Dear colleague,

A void of fixed thickness $d$ advances along the interface between a $\mathrm{Cu_6Sn_5}$ layer and Sn-Ag-Cu solder. On a long pad its speed depends on the total current, and the length over which the current crowds at its tip drops out. The six problems below build this result, extend it to a pad of finite length and apply it to a model bump.

\section*{Premises and conventions}

The pad is a rectangle of length $L$ along $x$ and width $w$ across. The void starts at the edge $x=0$. Its tip is a straight line across the full width at $x=X(t)$, so that the void covers $0<x<X$. Electrons flow from the compound into the solder, and all of the current crosses the unopened contact $X<x<L$. The symbols $I$ and $j(x)$ denote the magnitudes of the current and of the current density normal to the interface. The charge $e$ is positive, and $Z^*>0$ is the magnitude of the effective charge number for a force along the electron flow.

The solder is treated as one species with atomic volume $\Omega$. Its temperature $T$, diffusivity $D$ and resistivity $\rho$ are uniform. The electron wind is the sole force that moves atoms, and the compound resupplies none.

Let $s(x,t)$ be the volume of solder missing at the interface per unit area. A place conducts while $s<d$, and the missing volume there leaves the current distribution unchanged. At $s=d$ the place opens, becomes part of the void and loses no more atoms. This rule is what ``fixed thickness'' means below.

\section*{Problem 1: from current density to lost volume}

Find $\partial s/\partial t$ at an unopened place, and show that no volume is lost elsewhere around the void.

\textbf{Solution.} The electric field has magnitude $\rho j$, so the wind force on an atom is $Z^*e\rho j$. The Nernst--Einstein relation turns a force $f$ into a drift velocity $Df/(kT)$. With $1/\Omega$ atoms per unit volume, the atom flux into the solder is
\begin{equation}
J=\frac{1}{\Omega}\,\frac{D Z^* e\rho}{kT}\,j .
\end{equation}
Each departing atom leaves a volume $\Omega$ behind, and none is replaced. Hence
\begin{equation}
\frac{\partial s}{\partial t}=\beta j,\qquad \beta=\frac{D Z^* e\rho}{kT}.
\label{eq:loss}
\end{equation}
The coefficient $\beta$ is the volume of solder removed per unit of charge passed.

Inside the solder the atom flux is the electron flow density times the constant $\beta/\Omega$. A steady current has no divergence, so the atom flux has none either, and the interior keeps its density. At the surface of the open void the normal component of the current is zero, and so is the normal atom flux. The void therefore does not thicken behind its tip, in accord with the premise of fixed $d$.

\section*{Problem 2: the total loss}

Find the rate at which the total missing volume $V$ grows, for any distribution $j(x)$.

\textbf{Solution.} Integrating \eqref{eq:loss} over the unopened contact gives
\begin{equation}
\frac{dV}{dt}=\beta w\int_X^L j\,dx=\beta I ,
\label{eq:total}
\end{equation}
because all the current crosses this contact:
\begin{equation}
\int_X^L j\,dx=\frac{I}{w}.
\label{eq:norm}
\end{equation}
Two profiles on a long pad show how the crowding length $\lambda$ disappears. With $\xi=x-X$ as the distance ahead of the tip, take
\begin{equation}
j_1=\frac{I}{w\lambda}\,e^{-\xi/\lambda},\qquad
j_2=\frac{I}{w\sqrt{\pi\lambda\xi}}\,e^{-\xi/\lambda}.
\end{equation}
The first is finite at the tip and the second diverges there. Both integrate over $0<\xi<\infty$ to $I/w$ for every $\lambda$, so both remove the same volume per unit time.

\section*{Problem 3: the speed on a long pad}

A void travels steadily on a pad that extends far beyond its tip. The current profile moves with the tip, and the interface far ahead is intact. Find the speed $v$.

\textbf{Solution.} Steady travel means $s(x,t)=S(\xi)$ with $\xi=x-vt$. Then \eqref{eq:loss} becomes
\begin{equation}
-v\,\frac{dS}{d\xi}=\beta j(\xi).
\end{equation}
The contact opens at the tip, so $S(0)=d$. The intact interface gives $S(\infty)=0$. Integrating from $0$ to $\infty$ and using \eqref{eq:norm},
\begin{equation}
v\,d=\beta\int_0^\infty j\,d\xi=\frac{\beta I}{w},
\end{equation}
and therefore
\begin{equation}
\boxed{\,v=\frac{D Z^* e\rho I}{kT\,w\,d}\,}
\label{eq:v}
\end{equation}
No shape was assumed for $j$, so no crowding length can enter. The exponential profile $j_1$ shows the compensation at work. Halving $\lambda$ doubles the current density at the tip, but it also halves the time $\lambda/v$ that the tip needs to cross one crowding length. For this profile the missing volume ahead of the tip is
\begin{equation}
S(\xi)=\frac{\beta}{v}\int_\xi^\infty j_1\,d\xi'=d\,e^{-\xi/\lambda}.
\end{equation}

\section*{Problem 4: starting from an intact pad of finite length}

At $t=0$ the pad is intact and the constant current $I$ is switched on. The current decays exponentially from the pad edge, and later from the tip, with a fixed length $\lambda$. Find the time $t(X)$ at which the tip reaches $X$, and the speed of the tip there.

\textbf{Solution.} On the remaining contact $X<x<L$, condition \eqref{eq:norm} fixes the prefactor:
\begin{equation}
j(x)=\frac{I}{w\lambda}\,\frac{e^{-(x-X)/\lambda}}{1-e^{-(L-X)/\lambda}} .
\end{equation}
Before the first opening, $X=0$. At any moment the loss rate of every unopened place is $e^{-x/\lambda}$ times a common function of time. Since $s=0$ at the start, $s$ has this form too. The condition $s=d$ at the tip then fixes the common factor:
\begin{equation}
s=d\,e^{-(x-X)/\lambda},\qquad X<x<L .
\end{equation}
By \eqref{eq:total} the missing volume at time $t$ is $\beta I t$. It consists of the open void and the missing volume ahead of it:
\begin{equation}
\beta I t=w d X+w d\int_X^L e^{-(x-X)/\lambda}\,dx .
\end{equation}
With $v$ from \eqref{eq:v}, this is
\begin{equation}
t(X)=\frac{1}{v}\left[X+\lambda\left(1-e^{-(L-X)/\lambda}\right)\right].
\label{eq:arrival}
\end{equation}
Differentiation gives the speed of the tip,
\begin{equation}
\frac{dX}{dt}=\frac{v}{1-e^{-(L-X)/\lambda}} .
\label{eq:tip}
\end{equation}
For $L-X\to\infty$ the speed tends to $v$, and \eqref{eq:arrival} tends to the line $X=vt-\lambda$. The crowding length thus delays the start and leaves the slope alone. As the tip nears the far edge, \eqref{eq:tip} exceeds $v$, because the current is squeezed into a contact that is no longer long compared with $\lambda$.

\section*{Problem 5: the time to open the whole pad}

The current $I$ is held constant until the last strip of contact opens. Find the opening time $t_{\mathrm{open}}$ of an initially intact pad, for any current distribution.

\textbf{Solution.} When the last strip opens, $s=d$ holds everywhere on the pad, so the missing volume is $wLd$. By \eqref{eq:total} it also equals $\beta I t_{\mathrm{open}}$. Hence
\begin{equation}
t_{\mathrm{open}}=\frac{wLd}{\beta I}=\frac{L}{v}.
\label{eq:open}
\end{equation}
The mean speed $L/t_{\mathrm{open}}$, with the initial delay included, equals the long-pad speed \eqref{eq:v}. In the exponential model, setting $X=L$ in \eqref{eq:arrival} gives the same time: the delay at the start is repaid by the faster run at the end.

\section*{Problem 6: a bump with a $\mathrm{Cu_6Sn_5}$/solder interface}

A model Sn-Ag-Cu bump at 420 K carries 0.5 A through a pad of length 100 $\mu$m and width 100 $\mu$m. Electrons enter the solder through the $\mathrm{Cu_6Sn_5}$ layer. The assumed solder parameters are $D=$ 0.01 $\mu$m$^2$/s, $Z^*=$ 20 and $\rho=$ 0.15 $\Omega\,\mu$m, and the assumed void thickness is 2 $\mu$m.

(a) Find the long-pad speed and the opening time.

(b) Compare the assumed crowding lengths 5 $\mu$m and 20 $\mu$m.

(c) In a second model bump with the same pad length but unknown solder parameters, the pad opens after 14.0 h. An identical bump, stopped and sectioned after 8.0 h under the same load, has its void tip at $X=$ 45 $\mu$m. Both readings are made up. Find $\lambda$ in the exponential model.

\textbf{Solution.} (a) Equation \eqref{eq:loss} gives $\beta=$ 0.829 $\mu$m$^3$/C. From \eqref{eq:v} the speed is
$v=$ 2.07 nm/s, or 7.46 $\mu$m/h. By \eqref{eq:open} the pad opens after 13.4 h.

(b) Equations \eqref{eq:arrival} and \eqref{eq:tip} give:

\begin{center}
\begin{tabular}{lcc}
\hline
Crowding length ($\mu$m) & 5 & 20 \\
\hline
Delay before the edge opens (h) & 0.670 & 2.66 \\
Tip reaches $X=L/2$ (h) & 7.37 & 9.16 \\
Tip speed at $X=L/2$ ($\mu$m/h) & 7.46 & 8.13 \\
Whole pad open (h) & 13.4 & 13.4 \\
\hline
\end{tabular}
\end{center}

The longer crowding length delays the first opening and makes the tip faster at mid-pad. The last row is the same for both. These numbers belong to the model with its assumed parameters.

The tip position $X$ is varied across the whole pad in the plot of the arrival time \eqref{eq:arrival}, for $\lambda=$ 5 $\mu$m and 20 $\mu$m, with the current held at 0.5 A, the temperature at 420 K and all other parameters as in part (a). Both curves start above the straight line $X/v$ by their initial delay and at first run nearly parallel to it. Towards the far edge they bend down to the line, and all three meet at $X=L$ after 13.4 h.

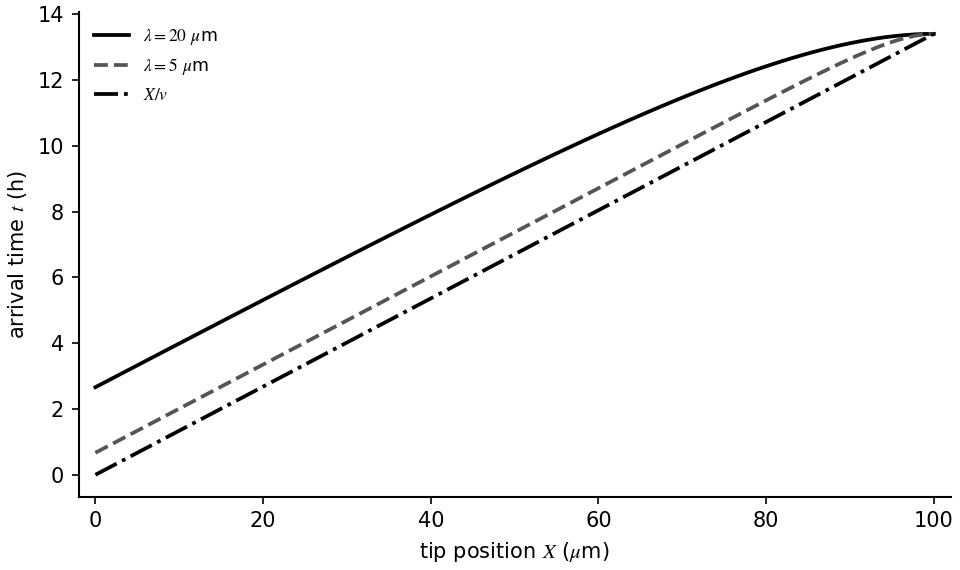

(c) Equation \eqref{eq:open} gives $v=L/t_{\mathrm{open}}$, so neither $D$ nor $Z^*$ is needed. Inserting this into \eqref{eq:arrival} leaves one equation for $\lambda$:
\begin{equation}
\lambda\left(1-e^{-(L-X)/\lambda}\right)=L\,\frac{t}{t_{\mathrm{open}}}-X .
\end{equation}
The left side equals $\int_0^{L-X}e^{-\xi/\lambda}\,d\xi$. Its integrand grows with $\lambda$ at every $\xi>0$, so there is at most one root. The right side is 12.1 $\mu$m, and the root is $\lambda=$ 12.3 $\mu$m. The opening time therefore yields the speed, and one section at an earlier time yields the crowding length.